# Arrival time and circular paths in a linear depth-rate gradient

**The statement under comment.** Let $z$ be the depth below the resist surface and $x$ the lateral coordinate. The development rate is

$$R(z)=R_0u,\qquad u=1+bz>0,$$

with $R_0>0$ and $b\neq0$. A front that starts at the origin at time zero follows circular paths and reaches $(x,z)$ at

$$T(x,z)=\frac{1}{|b|R_0}\operatorname{arccosh}\!\left[1+\frac{b^2(x^2+z^2)}{2(1+bz)}\right],\tag{1}$$

provided that the arc to that point lies within the resist.

**Premises.** The rate is isotropic, fixed before development begins and independent of the supply of developer. The front advances along its normal at speed $R$, so the arrival time is the least value of $\int ds/R$ over paths through the resist, with $s$ the arc length (Fermat's principle). The surface carries an insoluble cover with a narrow slit at the origin, and nothing varies along the slit. The direction of a path is the angle $\theta$ from the $+z$ axis towards $+x$, so that $dx/ds=\sin\theta$ and $dz/ds=\cos\theta$.

## 1. Beside "the rate is linear": depth costs a logarithm

**Problem.** Find the earliest time at which the front reaches depth $z$.

**Solution.** On any path $ds\ge|dz|$, and the rate depends on depth alone. No path therefore beats the vertical one, and

$$T(0,z)=\int_0^z\frac{dz'}{R_0(1+bz')}=\frac{\ln(1+bz)}{bR_0}.\tag{2}$$

For $b>0$ the deepest point of the front advances as $(e^{bR_0t}-1)/b$. For $b<0$ the time diverges as $z$ approaches $1/|b|$, so the level $u=0$ is not reached in finite time.

## 2. Beside "circular paths": which circles?

**Problem.** Continue the linear law over the whole half-plane $u>0$, leaving the film boundaries to Problem 4. Find the path that leaves the origin at an angle $\theta_0$ with $0<\theta_0<\pi$, and choose $\theta_0$ so that it passes through a given point with $x>0$.

**Solution.** The Euler–Lagrange equations of $\int ds/R$ are

$$\frac{d}{ds}\frac{\sin\theta}{R}=0,\qquad \frac{d}{ds}\frac{\cos\theta}{R}=-\frac{bR_0}{R^2}.$$

The first is Snell's law. With $R=R_0$ at the start it gives

$$\sin\theta=u\sin\theta_0.\tag{3}$$

Multiply the first equation by $\cos\theta$ and subtract the second multiplied by $\sin\theta$. The terms containing $d(1/R)/ds$ cancel, leaving

$$\frac{d\theta}{ds}=\frac{bR_0\sin\theta}{R}=b\sin\theta_0.$$

The curvature is constant, so the path is a circular arc. This is the step that needs the linear law: $dR/dz$ and $\sin\theta/R$ are then both constant along the path.

Substituting $ds=d\theta/(b\sin\theta_0)$ and integrating $dx$ and $dz$ gives

$$x=\frac{\cos\theta_0-\cos\theta}{b\sin\theta_0},\qquad z=\frac{\sin\theta-\sin\theta_0}{b\sin\theta_0}.\tag{4}$$

Eliminating $\theta$,

$$\left(x-\frac{\cot\theta_0}{b}\right)^2+\left(z+\frac1b\right)^2=\frac{1}{b^2\sin^2\theta_0}.$$

Every centre lies on the line $z=-1/b$, where the continued rate vanishes. Expanding the squares gives the launch angle for a chosen end point:

$$\cot\theta_0=\frac{b(x^2+z^2)+2z}{2x}.\tag{5}$$

The cotangent takes each real value once between $0$ and $\pi$, so each end point has one arc. Points with $x<0$ follow by reflection.

## 3. Beside "arccosh": how the angles drop out

**Problem.** Integrate the travel time along the arc and express it through the end point.

**Solution.** By (3), $R=R_0\sin\theta/\sin\theta_0$, so that $ds/R=d\theta/(bR_0\sin\theta)$. Hence

$$bR_0T=\ln q,\qquad q=\frac{\tan(\theta/2)}{\tan(\theta_0/2)}.$$

The half-angle formulas give

$$q=\frac{(1-\cos\theta)(1+\cos\theta_0)}{\sin\theta\sin\theta_0},\qquad \frac1q=\frac{(1+\cos\theta)(1-\cos\theta_0)}{\sin\theta\sin\theta_0}.$$

Their mean is $\cosh(bR_0T)$, and therefore

$$\cosh(bR_0T)-1=\frac{1-\cos(\theta-\theta_0)}{\sin\theta\sin\theta_0}.$$

The same numerator appears in the squared chord obtained from (4):

$$b^2(x^2+z^2)=\frac{2\,[1-\cos(\theta-\theta_0)]}{\sin^2\theta_0}.$$

Dividing this by $2u=2\sin\theta/\sin\theta_0$ reproduces the preceding right-hand side, so

$$\cosh(bR_0T)=C,\qquad C\equiv1+\frac{b^2(x^2+z^2)}{2(1+bz)}.$$

The hyperbolic cosine is even and $T\ge0$. Inversion thus gives $|b|R_0T=\operatorname{arccosh}C$, which is (1) and accounts for its modulus sign. On the axis, $C=(u+1/u)/2=\cosh(\ln u)$, and (2) is recovered.

## 4. Beside "provided that": a stationary path must also be fastest and allowed

**Problem.** Show that no path is faster than the arc. Then find when the arc stays below the surface and, for $b>0$, above a substrate at depth $D$.

**Solution.** Write $C=(1+u^2+b^2x^2)/(2u)$. Then

$$\frac{\partial C}{\partial x}=\frac{b^2x}{u},\qquad \frac{\partial C}{\partial z}=\frac{b(u-C)}{u}.$$

Since $b^2x^2+u^2-2uC=-1$, the squares add to $|\nabla C|^2=b^2(C^2-1)/u^2$. Away from the origin, (1) therefore satisfies the eikonal equation

$$|\nabla T|=\frac{|\nabla C|}{|b|R_0\sqrt{C^2-1}}=\frac1R.$$

Along any path from the origin,

$$T=\int\nabla T\cdot d\mathbf r\le\int\frac{ds}{R}.$$

The arc attains this bound by Problem 3, so it is a fastest path. Equality requires the path to run along $\nabla T$, so the arcs cross the fronts at right angles.

*The surface, for $b>0$.* In (4), $z$ is a concave function of $\theta$ between $0$ and $\pi$. An arc whose ends have $z\ge0$ stays in $z\ge0$, and the surface imposes no restriction.

*The surface, for $b<0$.* Now $\theta$ decreases along the path. The arc stays in the resist if and only if it does not start upwards, that is, if $\theta_0\le\pi/2$. By (5) this means

$$|b|(x^2+z^2)\le2z.$$

Outside this disc the arc would pass above the surface, and (1) is a lower bound on the arrival time.

*The substrate, for $b>0$.* By (2), no path reaches depth $D$ before the clearing time

$$t_c=\frac{\ln(1+bD)}{bR_0}.\tag{6}$$

Equation (1) thus describes the entire front for $t\le t_c$.

## 5. Beside "the front": a second family of circles

**Problem.** For $b>0$ and $t\le t_c$, find the shape of the cavity, its half-width at the surface and the path that reaches its upper edge.

**Solution.** Put $\tau=bR_0t$. The front $T=t$ is the curve $C=\cosh\tau$, or

$$b^2x^2+(u-\cosh\tau)^2=\sinh^2\tau.$$

This is a circle with centre $(0,z_c)$ and radius $\rho$, where

$$z_c=\frac{\cosh\tau-1}{b},\qquad \rho=\frac{\sinh\tau}{b}.\tag{7}$$

The centre sinks as the circle grows. The cavity is the part of the disc with $z\ge0$, so it is widest at depth $z_c$, beneath an overhang. At the surface its half-width is

$$x_s=\sqrt{\rho^2-z_c^2}=\frac2b\sinh\frac\tau2.\tag{8}$$

The radius drawn to $(x_s,0)$ is normal to the wall. The wall there is therefore tilted from the vertical by an angle $\psi$ with

$$\tan\psi=\frac{z_c}{x_s}=\sinh\frac\tau2.\tag{9}$$

Because $\sinh(\tau/2)>\tau/2$, the half-width $x_s$ exceeds $R_0t$, the distance covered by a path along the surface. For the end point $(x_s,0)$, equation (5) gives $\cot\theta_0=\sinh(\tau/2)$, so $1/\sin\theta_0=\cosh(\tau/2)$. Setting $\theta=\pi/2$ in (4) locates the lowest point of this path at

$$z_d=\frac{\cosh(\tau/2)-1}{b}.\tag{10}$$

The fastest path dips into the more soluble resist and reaches the surface layer from below.

## 6. Beside "surface inhibition": the profile at clearing

**Problem.** A model resist has thickness $D$ = 100 nm. Its rate rises linearly from an assumed $R_0$ = 1 nm/s at the inhibited surface to an assumed $R_D$ = 10 nm/s at the substrate. The slit in the cover is widened to $w$ = 60 nm. Find the clearing time and the trench profile at that moment, and compare with a resist of uniform rate.

**Solution.** Every point of the opening is a source, and the arrival time is the least of their times. At fixed depth, (1) increases with lateral distance, so the nearest source arrives first. Beneath the opening the front is flat and obeys (2). Beyond either edge, (1) holds with $x$ replaced by $|x|-w/2$, and each wall is an arc of the circle (7), displaced to that edge.

Define the rate ratio $m=R_D/R_0=1+bD$. By (6), $e^\tau=m$ at clearing. Equations (7) to (9) become

$$z_c=D\,\frac{m-1}{2m},\qquad \rho=D\,\frac{m+1}{2m},\qquad x_s=\frac{D}{\sqrt m},\qquad \tan\psi=\frac{m-1}{2\sqrt m}.$$

The overhang on each side is

$$\rho-x_s=\frac D2\left(1-\frac1{\sqrt m}\right)^2.$$

For the model, $m$ = 10 and $b$ = 0.0900 nm$^{-1}$, which give the following values.

| Quantity | Formula | Model value |
|---|---|---|
| Clearing time | $t_c$ | 25.6 s |
| Width at the surface | $w+2x_s$ | 123 nm |
| Greatest width | $w+2\rho$ | 170 nm |
| Depth of greatest width | $z_c$ | 45 nm |
| Width at the substrate | $w$ | 60 nm |
| Overhang per side | $\rho-x_s$ | 23.4 nm |
| Wall tilt at the surface | $\psi$ | 54.9° |

The upper edge of the wall lies $x_s$ = 31.6 nm beyond the opening. A path along the surface would need 31.6 s to get there. The arc, which by (10) dips to a depth of 8.21 nm, arrives sooner, at $t_c$ = 25.6 s.

A uniform rate corresponds to $m\to1$, where $z_c=0$ and $x_s=\rho=D$. The walls at clearing are then quarter circles without overhang, and the trench is 260 nm wide at the surface. Surface inhibition reduces the undercut directly beneath the cover by the factor $1/\sqrt m$ and creates an overhang that grows with $m$ towards $D/2$. At fixed $D$ and $w$ the profile at clearing is set by the ratio $m$: multiplying both rates by a common factor divides the clearing time by that factor and leaves the profile unchanged.

Displacing the circle (7) to the edge of the opening gives the half-width of the trench at clearing, $w/2+\sqrt{\rho^2-(z-z_c)^2}$, plotted against depth for a uniform rate, for $m=3$ and for the model's $m$ = 10, all with $D$ = 100 nm and $w$ = 60 nm. The three walls meet the substrate at $w/2$, but as $m$ grows the trench narrows, most strongly at the surface, and its widest point sinks. In the model that point lies at $z_c$ = 45 nm, beneath an overhang of 23.4 nm.

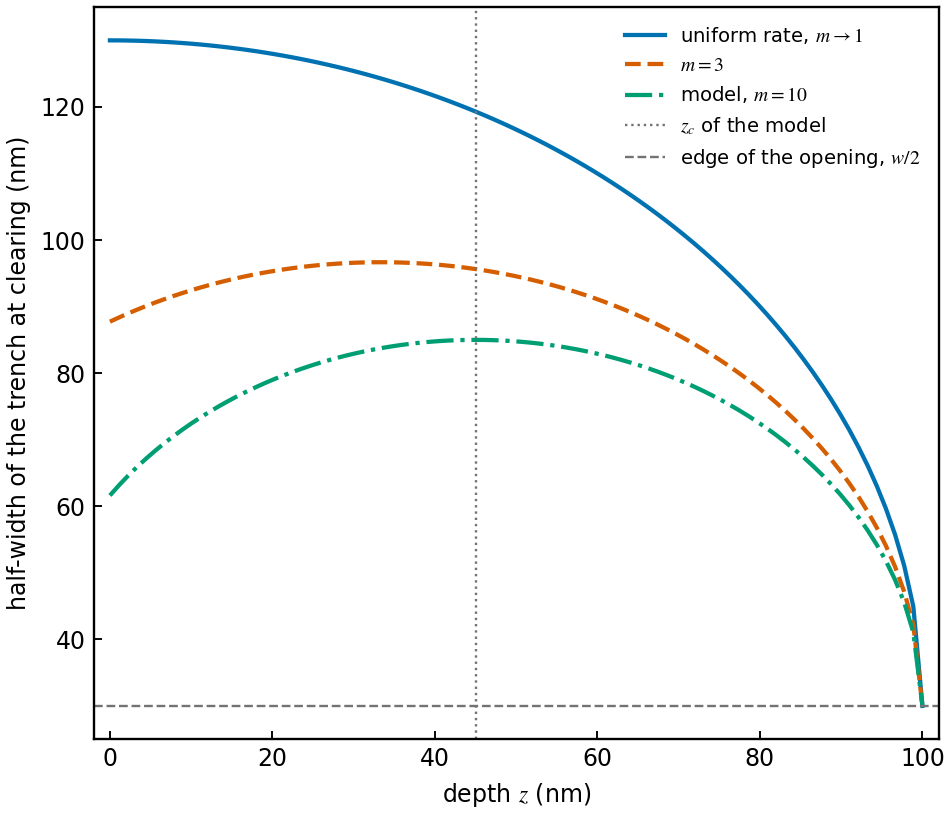

